## Diffusion-limited speed of nickel-induced lateral crystallisation

A plate of NiSi₂ lies between crystalline silicon behind it and amorphous silicon ahead of it. It takes up amorphous silicon at its leading face and leaves crystalline silicon at its trailing face. Let the plate have thickness $h$ and let $g$ be the Gibbs free energy per atom of amorphous silicon minus that of crystalline silicon, with $g>0$. When Ni diffusion through the plate limits the motion and $2g\ll kT$, the plate advances at

$$v=\frac{2Dg}{kT\,h}.$$

Here $k$ is Boltzmann's constant, $T$ the temperature, and $D$ the Ni diffusivity in the disilicide, defined as $kT$ times the Ni mobility. It is evaluated for disilicide in equilibrium with crystalline silicon.

### Model and conventions

The plate is planar, free of stress and of constant thickness. Temperature and pressure are uniform. The direction of growth is $+x$.

The Si atoms have the same number density in the disilicide and in both forms of silicon. They stay in place while the plate passes, and all Ni fluxes are measured relative to them. The disilicide holds $c$ Ni atoms per volume, close to half the number density of Si. Neither form of silicon dissolves Ni, so the plate keeps its Ni.

Both interfaces are in local equilibrium: each atomic species has the same chemical potential on the two sides of an interface, wherever it is present on both. The amorphous phase is treated as a metastable phase with a definite chemical potential.

The driving force enters through the ratio

$$\varepsilon=\frac{2g}{kT}.$$

### First derivation: chemical potentials and the Ni flux

**Ni balance.** Let $\xi=x-vt$ be the position in the frame of the moving plate, with the trailing face at $\xi=0$ and the leading face at $\xi=h$. The flux $J$ is still the flux relative to the stationary Si atoms. Conservation of Ni reads $\partial c/\partial t+\partial J/\partial x=0$. For a profile that moves without change of shape, this becomes

$$-v\frac{dc}{d\xi}+\frac{dJ}{d\xi}=0,\qquad\text{so}\qquad J-vc=\text{const}.$$

The quantity $J-vc$ is the Ni flux seen from the moving plate. It is continuous across the trailing face, and it vanishes in the Ni-free crystal behind. The constant is therefore zero, and

$$J=vc$$

at each point of the plate. The Ni atoms drift forward through the Si sublattice at the speed of the plate.

**Chemical potentials at the faces.** Equilibrium with silicon fixes the chemical potential of Si at the two faces:

$$\mu_{\rm Si}(h)-\mu_{\rm Si}(0)=g.$$

Write the composition of the disilicide as Ni$_{1-y}$Si$_2$ with $|y|\ll1$. At constant temperature and pressure the Gibbs–Duhem relation is

$$(1-y)\,d\mu_{\rm Ni}+2\,d\mu_{\rm Si}=0.$$

To leading order in $y$ it gives $d\mu_{\rm Ni}=-2\,d\mu_{\rm Si}$, and hence

$$\mu_{\rm Ni}(h)-\mu_{\rm Ni}(0)=-2g.$$

The chemical potential of Ni is lower at the amorphous side, so Ni diffuses forward. The factor 2 is the number of Si atoms per Ni atom.

**Transport.** With mobility $D/kT$, the Ni flux is

$$J=-\frac{cD}{kT}\frac{d\mu_{\rm Ni}}{d\xi}.$$

Insertion of $J=vc$ removes the concentration:

$$v=-\frac{D}{kT}\frac{d\mu_{\rm Ni}}{d\xi}.$$

The diffusivity may depend on the local chemical potential, because that potential sets the number of point defects. Integration over the plate gives

$$vh=\frac{1}{kT}\int_{\mu_{\rm Ni}(0)-2g}^{\mu_{\rm Ni}(0)}D\,d\mu_{\rm Ni}
=\frac{2g\,\overline D}{kT},$$

where $\overline D$ is the mean of $D$ over the interval of chemical potential spanned by the plate. As $\varepsilon\to0$, a continuous $D$ becomes uniform over this interval, so $\overline D\to D$. This yields

$$v=\frac{2Dg}{kT\,h}.$$

**Which diffusivity enters.** Suppose that Ni moves by dilute vacancies on its own sublattice, with vacant fraction $y$. Ideal mixing of occupied and vacant sites gives

$$\mu_{\rm Ni}=\text{const}+kT\ln\frac{1-y}{y}.$$

The chemical diffusivity $\widetilde D$, defined by $J=-\widetilde D\,dc/d\xi$, is

$$\widetilde D=D\,\frac{c}{kT}\frac{d\mu_{\rm Ni}}{dc}=\frac{D}{y},$$

because $c$ is proportional to $1-y$. Putting $\widetilde D$ in place of $D$ in the speed law would multiply the speed by $1/y$.

### Second derivation: counting vacancy crossings

This derivation follows individual vacancies and uses detailed balance. It needs neither a chemical-potential gradient nor the Gibbs–Duhem relation.

**Elementary event.** Divide the plate into Ni planes parallel to its faces, with spacing $b$ and $S$ Ni sites per plane. Let the faces lie at planes 0 (trailing) and $m$ (leading), so that $h=mb$. Vacancies on the Ni sublattice are dilute and independent. Each hops to the next plane at rate $w$ forward and at rate $w$ backward. Hops within a plane don't change its distance from the faces.

A vacancy forms at the leading face when a Ni atom leaves its site and joins two amorphous Si atoms to make a new formula unit of NiSi₂. If the vacancy reaches the trailing face, it disappears there: the two Si atoms of the formula unit that lacks Ni join the crystal. The completed crossing has three effects:

- One formula unit has been added in front and one removed behind.
- Two Si atoms have passed from the amorphous to the crystalline phase, which lowers the free energy by $2g$.
- The plate has advanced by $b/S$ on average over its area, since $S$ such events move it by one plane.

A vacancy that crosses from the trailing to the leading face reverses all three effects.

**Crossing rate without driving force.** Set $g=0$, so that the vacant fraction has the same equilibrium value $y$ in all planes. Vacancies leave a face for the adjacent interior plane at the rate $wSy$. Let $p_i$ be the probability that a vacancy in plane $i$ reaches plane $m$ before plane 0. The next hop is equally likely in either direction, so

$$p_i=\tfrac12\left(p_{i-1}+p_{i+1}\right),\qquad p_0=0,\qquad p_m=1.$$

The solution is $p_i=i/m$. A vacancy that has just left plane 0 thus completes the crossing with probability $1/m$, and by symmetry the same holds for one that has just left plane $m$. Crossings in each direction occur at the rate

$$k_0=\frac{wSy}{m}.$$

**Diffusivity.** A Ni atom moves to a given adjacent plane when a vacancy there changes places with it, which happens at the rate $wy$ for $y\ll1$. For jumps of length $b$, set

$$D=wyb^2.$$

This is $kT$ times the mobility. The flux of Ni is opposite to that of the vacancies, $J=c\,wb^2\,dy/d\xi$, and for dilute vacancies $d\mu_{\rm Ni}=-kT\,dy/y$. Together they give $J=-(c\,wyb^2/kT)\,d\mu_{\rm Ni}/d\xi$. The two derivations therefore use the same $D$.

**Bias by the driving force.** For $g>0$ let $k_+$ and $k_-$ be the rates of crossings that advance and retract the plate. A retracting crossing is the time reverse of an advancing one. Detailed balance relates their rates through the free energy released:

$$\frac{k_+}{k_-}=e^{2g/kT}=e^{\varepsilon}.$$

The mean speed is the net crossing rate times the advance per crossing:

$$v=\frac bS\,(k_+-k_-)=\frac bS\,k_-\left(e^{\varepsilon}-1\right).$$

As $\varepsilon\to0$, $k_-\to k_0$ and $e^\varepsilon-1\to\varepsilon$. To first order,

$$v=\frac bS\,\frac{wSy}{m}\,\varepsilon=\frac{wyb^2}{mb}\,\varepsilon=\frac{D}{h}\,\frac{2g}{kT}.$$

This is the same speed law.

**The plate as a Brownian particle.** At $g=0$ the independent crossings make the plate position a random walk with steps $\pm b/S$. Its diffusivity is

$$D_X=\frac12\,(2k_0)\left(\frac bS\right)^2=\frac{D}{mS}=\frac DN,$$

where $N=mS$ is the number of Ni atoms in the plate. The driving force on the whole plate is the free energy released per unit advance, $F=2gS/b=2gN/h$. The Einstein relation $v=D_XF/kT$ then returns $v=2Dg/(kTh)$. The number $N$ cancels, so the speed doesn't depend on the area of the plate.

### Power balance

Per unit area, the advancing plate converts $2cv$ Si atoms per unit time and releases the power $2cvg$. Diffusion dissipates

$$\int_0^h J\left(-\frac{d\mu_{\rm Ni}}{d\xi}\right)d\xi=\int_0^h\frac{kT\,J^2}{cD}\,d\xi=\frac{kT\,c\,v^2h}{D}$$

for uniform $c$ and $D$. Equating the two powers gives $v=2Dg/(kTh)$ again. The whole of the released free energy is spent on Ni diffusion, as local equilibrium at the faces requires.

### Finite driving force

The first derivation also gives the speed when $\varepsilon$ isn't small, once the dependence of $D$ on chemical potential is known. Let $D_{\rm c}$ be the value of $D$ at the trailing face and let

$$u=\frac{\mu_{\rm Ni}(0)-\mu_{\rm Ni}}{kT},$$

which runs from 0 at the trailing face to $\varepsilon$ at the leading face.

For dilute vacancies, $y\propto e^{-\mu_{\rm Ni}/kT}$, so $D=D_{\rm c}e^{u}$ and

$$v_{\rm vac}=\frac{D_{\rm c}}h\int_0^\varepsilon e^u\,du=\frac{D_{\rm c}}h\left(e^\varepsilon-1\right).$$

The second derivation agrees. Retracting crossings start at the trailing face, whose vacancy population is set by crystalline silicon and doesn't depend on $g$. Hence $k_-=k_0$ for any $\varepsilon$ in this model.

If Ni moves instead by dilute, independent interstitials, their number is proportional to $e^{+\mu_{\rm Ni}/kT}$. Then $D=D_{\rm c}e^{-u}$ and

$$v_{\rm int}=\frac{D_{\rm c}}h\left(1-e^{-\varepsilon}\right).$$

Relative to the linear law with $D=D_{\rm c}$, the two speeds are $1+\varepsilon/2+\dots$ and $1-\varepsilon/2+\dots$. The two mechanisms share the limit of small driving force and depart from it in opposite directions.

### A plate of 5 nm at 500 °C

Consider a model plate with $h=$ 5 nm at 500 °C, where $kT=$ 66.6 meV. The Ni diffusivity is assumed to be $D_{\rm c}=$ 10⁻¹⁴ cm²/s. Two driving forces are assumed, a weak one of 2 meV per atom and a strong one of 100 meV per atom. The resulting speeds belong to this model.

| $g$ (meV) | $\varepsilon$ | linear law (nm/s) | vacancies (nm/s) | interstitials (nm/s) |
|---:|---:|---:|---:|---:|
| 2 | 0.0600 | 0.0120 | 0.0124 | 0.0117 |
| 100 | 3.00 | 0.600 | 3.82 | 0.190 |

At the weak driving force the linear law gives 0.0120 nm/s. The plate then advances by its own thickness in $h/v=$ 416 s. The vacancy speed exceeds the linear one by 3.1 percent, and the interstitial speed falls below it by 2.9 percent.

At the strong driving force $2g$ exceeds $kT$, and the condition for the linear law isn't met. With the same $D_{\rm c}$, the vacancy speed is 6.37 times the linear value and the interstitial speed is 0.317 times that value. The speed then depends on the defect that carries Ni, and the corresponding finite-force expression replaces the linear law.

The plot below shows the three speeds against the driving force $g$, with $h=$ 5 nm, a temperature of 500 °C and $D_{\rm c}=$ 10⁻¹⁴ cm²/s held fixed. The curves nearly coincide at weak driving force. They separate clearly as $2g$ approaches $kT$, with the vacancy speed above the linear law and the interstitial speed below it.

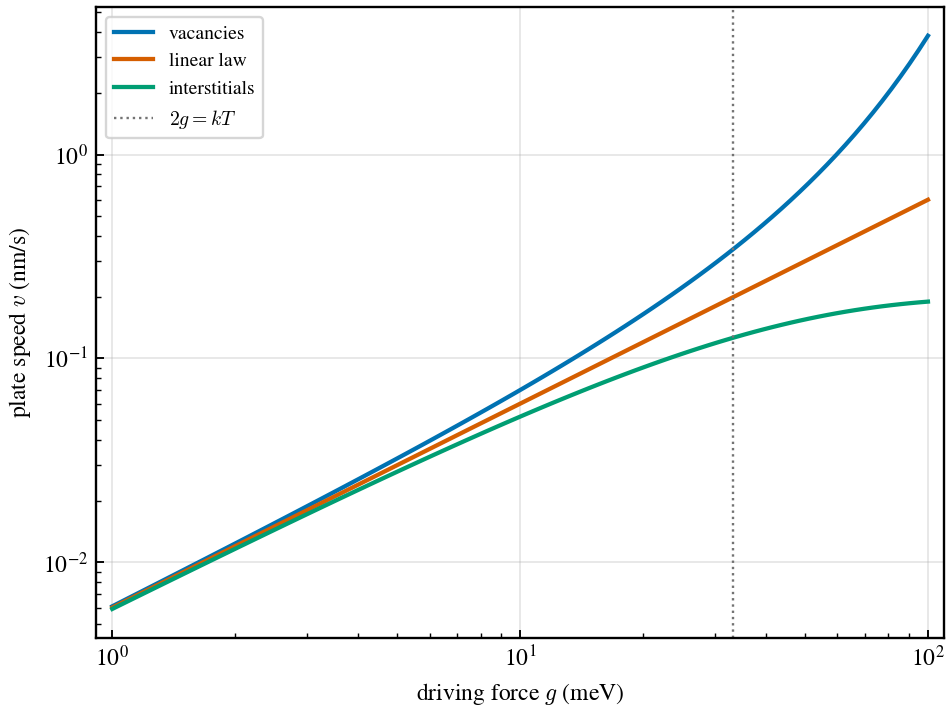

### What each route assumes

Both routes assume a planar plate of constant thickness that retains its Ni, stationary Si atoms of equal number density in all three phases, a nearly stoichiometric disilicide, and local equilibrium at both faces. Both obtain the linear law in the limit $2g\ll kT$.

**The first route** further assumes:

- a steady profile in the frame of the plate;
- the Gibbs–Duhem relation at constant temperature and pressure, without stress;
- a local flux proportional to the gradient of $\mu_{\rm Ni}$;
- a diffusivity that varies continuously with chemical potential.

It doesn't specify the defect that carries Ni. The vacancy and interstitial models enter when the speed is continued to finite driving force.

**The second route** further assumes:

- transport by dilute, independent vacancies on the Ni sublattice;
- hops between adjacent planes, with equal rates forward and backward inside the plate;
- equilibrium vacancy populations at the faces;
- detailed balance between a crossing and its time reverse, with $2g$ released per advancing crossing;
- a retracting rate $k_-$ that tends continuously to $k_0$ as the driving force vanishes.

It doesn't assume a continuum flux law. The factor 2 arises here from the two Si atoms converted per crossing, and in the first route from the Gibbs–Duhem relation.